\section*{Model and dimensionless groups}
Model a blocked-impurity-band layer as the interval $0\le x\le w$. Electrons drift to $x=w$ and ionise neutral donors with constant probability $a$ per unit length, independently of each other and of their history. Positive donor charges do not multiply, no carrier is lost, and the blocking layer adds no gain. Light makes one pass, with absorption coefficient $\alpha$.

The three lengths $1/a$, $1/\alpha$, $w$ form two groups,
\begin{equation}
s=aw,\qquad b=\pm\alpha w,
\end{equation}
with plus for light entering at $x=0$ and minus for $x=w$. With $n$ electrons collected per photoelectron, define $M=\langle n\rangle$ and $F=\langle n^2\rangle/M^2$. A Poisson number of photoelectrons with mean $N$ gives output mean $NM$ and variance $NFM^2$, hence signal-to-noise ratio $\sqrt{N/F}$.

\section*{Uniform generation, $b\to0$}
For birth at $x$, put $u=a(w-x)$. The gain distribution obeys
\begin{equation}
\frac{dP_n}{du}=(n-1)P_{n-1}-nP_n,\qquad P_n(0)=\delta_{n1},
\end{equation}
so $P_n=e^{-u}(1-e^{-u})^{n-1}$, with mean $m=e^u$ and second moment $2e^{2u}-e^u$. Averaging over $0\le u\le s$ gives $\langle n^2\rangle=e^s(e^s-1)/s$ and
\begin{equation}
M=\frac{e^s-1}{s},\qquad F=\frac{s}{1-e^{-s}}=\frac{e^s}{M}=s+\frac1M .
\end{equation}
Branching contributes $\langle m^2-m\rangle/M^2=s/2$ to $F-1$. The spread of birth positions contributes the rest,
\begin{equation}
V=\frac{\langle m^2\rangle}{M^2}-1=\frac s2\coth\frac s2-1 .
\end{equation}
Since $s/2-V=1-1/M>0$, branching is the larger part for every $s>0$.

\section*{Limits in $s$}
For $s\ll1$,
\begin{equation}
M=1+\frac s2+\frac{s^2}{6}+O(s^3),\qquad F=1+\frac s2+\frac{s^2}{12}+O(s^4).
\end{equation}
Thus $F=M$ to first order, and position noise enters at second order. For $s\gg1$,
\begin{equation}
M=\frac{e^s}{s}\,(1-e^{-s}),\qquad F=s\,[1+e^{-s}+O(e^{-2s})].
\end{equation}
Iterating $F=\ln M+\ln F+1/M$ gives $F=\ln M+\ln\ln M+o(1)$. The asymptotes $F=1$ and $F=s$ cross at $s=1$.

Injection at $x=0$ instead gives $M_e=e^s$ and $F_e=2-1/M_e$. At equal $s$, $F-F_e$ has the sign of $s-(1-e^{-s})(2-e^{-s})$. This function starts at zero and has derivative $(1-e^{-s})(1-2e^{-s})$, so it has one positive root, $s_\times=1.15$. Below it, $F<F_e$. At equal gain, however, $(F-F_e)/2=V>0$. The upper bound of $F_e$ is passed by $F$ at $s=1.59$.

The plot below shows $F$ for uniform generation ($b\to0$) and $F_e$ for injection against $s$. At small $s$, $F$ follows the branching part $1+s/2$ and lies below $F_e$; the gap that opens between $F$ and $1+s/2$ is the position noise $V$. Beyond $s_\times=1.15$, $F$ is the larger of the two and approaches the asymptote $F=s$, while $F_e$ levels off toward 2.

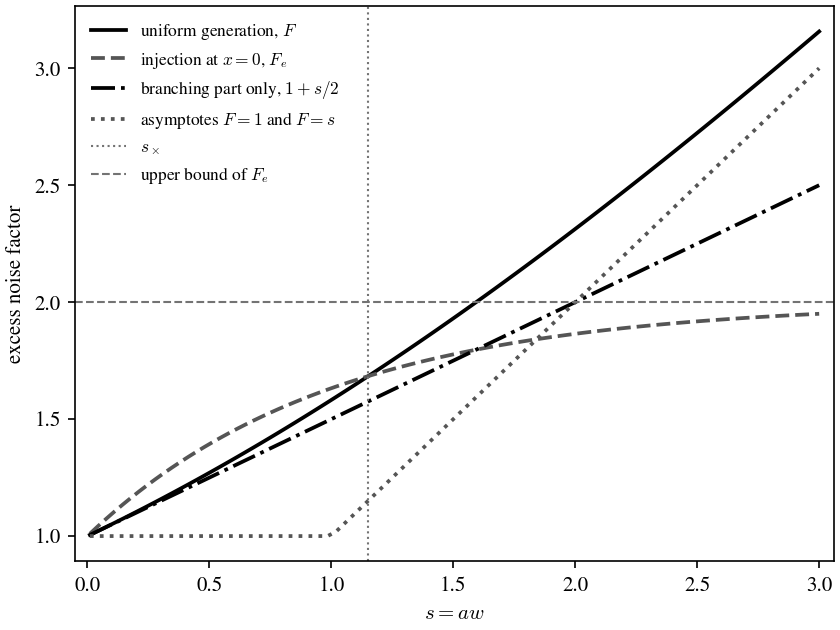

\section*{Limits in $b$}
Weight $y=x/w$ by $be^{-by}/(1-e^{-b})$. Then
\begin{equation}
M_b(s)=\frac{b\,(e^s-e^{-b})}{(s+b)(1-e^{-b})},\qquad
F_b=\frac{2M_b(2s)-M_b(s)}{M_b(s)^2},
\end{equation}
continued through removable singularities. For $|b|\ll1$ the weight is $1+b(1/2-y)+O(b^2)$, giving
\begin{equation}
\frac{F_b}{F}=1+b\left[\frac{3-1/F}{2}-\frac{2(F-1)}{s}\right]+O(b^2).
\end{equation}
For $|b|\gg\max(1,s)$, generation concentrates at the illuminated face. Then $M_b\simeq e^sb/(b+s)$ for $b>0$ and $M_b\simeq|b|/(|b|-s)$ for $b<0$, so
\begin{equation}
F_b=\begin{cases}2-e^{-s}(1+s/b)+O(b^{-2}),& b\to+\infty,\\ 1+s/|b|+O(b^{-2}),& b\to-\infty.\end{cases}
\end{equation}
For small $s$ at any $b$,
\begin{equation}
F_b=1+\langle u\rangle+O(s^2),\qquad \langle u\rangle=s\left[\frac1{1-e^{-b}}-\frac1b\right].
\end{equation}
The bracket's tangent at $b=0$, $1/2+b/12$, reaches the limits 0 and 1 at $|b|=6$, which marks the crossover to surface generation.

\section*{Si:As array at low bias, $s=0.2$}
This lies below all three crossovers in $s$. Uniform generation gives
\begin{equation}
M=1.107,\qquad F=1.103.
\end{equation}
The second-order series overestimates $F$ by $2.2 \times 10^{-6}$. Position noise is $V=0.00333$, or 3.2\% of $F-1$. The signal-to-noise ratio is $F^{-1/2}=0.952$ times its value for noiseless gain.

For an assumed optical thickness $|b|=0.5$, the model gives $F_b=1.111$ for light entering at $x=0$ and $F_b=1.096$ for light entering at $x=w$.